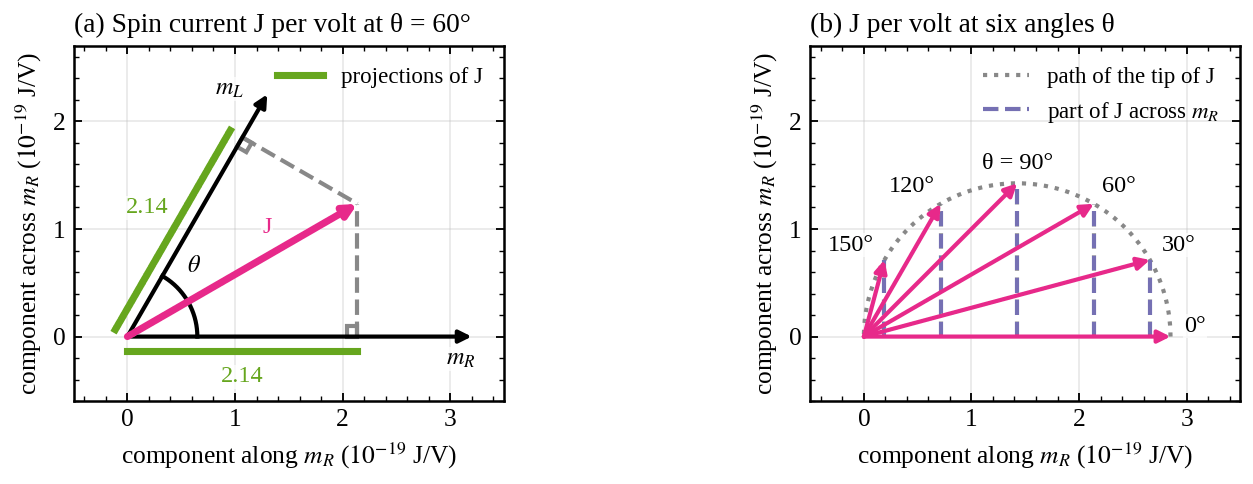

When electrons tunnel from one ferromagnet into another, they carry angular momentum as well as charge. The figure treats this flow as a vector. Two identical magnetic layers, L and R, are separated by a thin insulating barrier. The unit vectors $\mathbf m_L$ and $\mathbf m_R$ give the directions of their majority spins, and $\theta$ is the angle between them. The pink arrow $\mathbf J$ is the in-plane angular momentum that crosses the barrier per second and per volt, at small bias, with electrons flowing from L to R. The model assumes weak tunnelling that conserves spin, with each layer contributing its own independent factor to the conductance.

**Direction.** Start with the two green bars in panel (a). They are the projections of $\mathbf J$ on the two magnetizations, and they are equal. Identical layers require this: counting the spins by the states they leave in L gives the same net result as counting them by the states they enter in R. A vector with equal projections on two directions in its plane lies along their bisector. The spin current therefore follows neither magnet, but runs at $\theta/2$ to both.

**Length.** An electron finds a state of its own kind in the other layer with a weight $\cos^2(\theta/2)$, the squared overlap of two spin states at angle $\theta$. Each green bar thus has length $d\cos^2(\theta/2)$, where $d$ is the length of $\mathbf J$ for parallel layers. Since $\mathbf J$ is inclined at $\theta/2$, its own length must be $d\cos(\theta/2)$. This is the equation of a chord drawn from one end of a circle's diameter $d$, which is why the tips in panel (b) lie on a semicircle. At its left end the arrow has shrunk to nothing. Charge still flows there, at half the parallel conductance in this example, but the majority and minority contributions to the spin current cancel.

**Torque.** Inside R, spins transverse to the magnetization precess about it, at rates that differ from electron to electron. In a thick enough layer they fall out of step, and the transverse spin current dies away, its angular momentum taken up by the magnetization. This absorbed flow is a torque, given in panel (b) by the height of the blue dashed line. Seen from the centre of the semicircle, the tip stands at the full angle $\theta$, twice the angle seen from the origin. The height is therefore

$$\frac{\tau}{V}=\frac d2\,\sin\theta .$$

The largest torque per volt is the radius of the semicircle, and the vertical axis gives its value at the top of the arc.

**Scale.** The size of the circle follows from two charge measurements. In this model

$$d=\frac{\hbar}{2e}\sqrt{G_P^2-G_{AP}^2},$$

where $G_P$ and $G_{AP}$ are the conductances for parallel and antiparallel layers. Here they are 1.0 and 0.5 mS, so the square root is 0.87 mS. Multiplied by $\hbar/2e=3.29\times10^{-16}$ J s/C, it gives the length of the arrow marked 0°. An electrical measurement has fixed the magnitude of a mechanical quantity. It leaves the sign open; the arrows are drawn for a current dominated by majority spins.

**Torque per electron.** Now compare the blue lines at 60° and 120°. The longer arrow lies closer to $\mathbf m_R$, the shorter one stands more steeply, and the two effects compensate exactly. The charge currents are not equal, however. The conductance is $G_P\cos^2(\theta/2)+G_{AP}\sin^2(\theta/2)$, which gives 0.875 mS at 60° and 0.625 mS at 120°. At a fixed current, the torque at 120° is thus $0.875/0.625=1.4$ times that at 60°. The symmetry of the semicircle about 90° belongs to a junction held at fixed voltage.

**The other layer.** Return to panel (a) and its two grey dashed lines, which have equal length. One is the transverse spin that R gains, and it turns $\mathbf m_R$ towards $\mathbf m_L$. The other is the transverse spin that L gives up, and the recoil turns $\mathbf m_L$ away from $\mathbf m_R$. Both torques act anticlockwise in the drawing: one magnet is driven to follow while the other is driven to flee.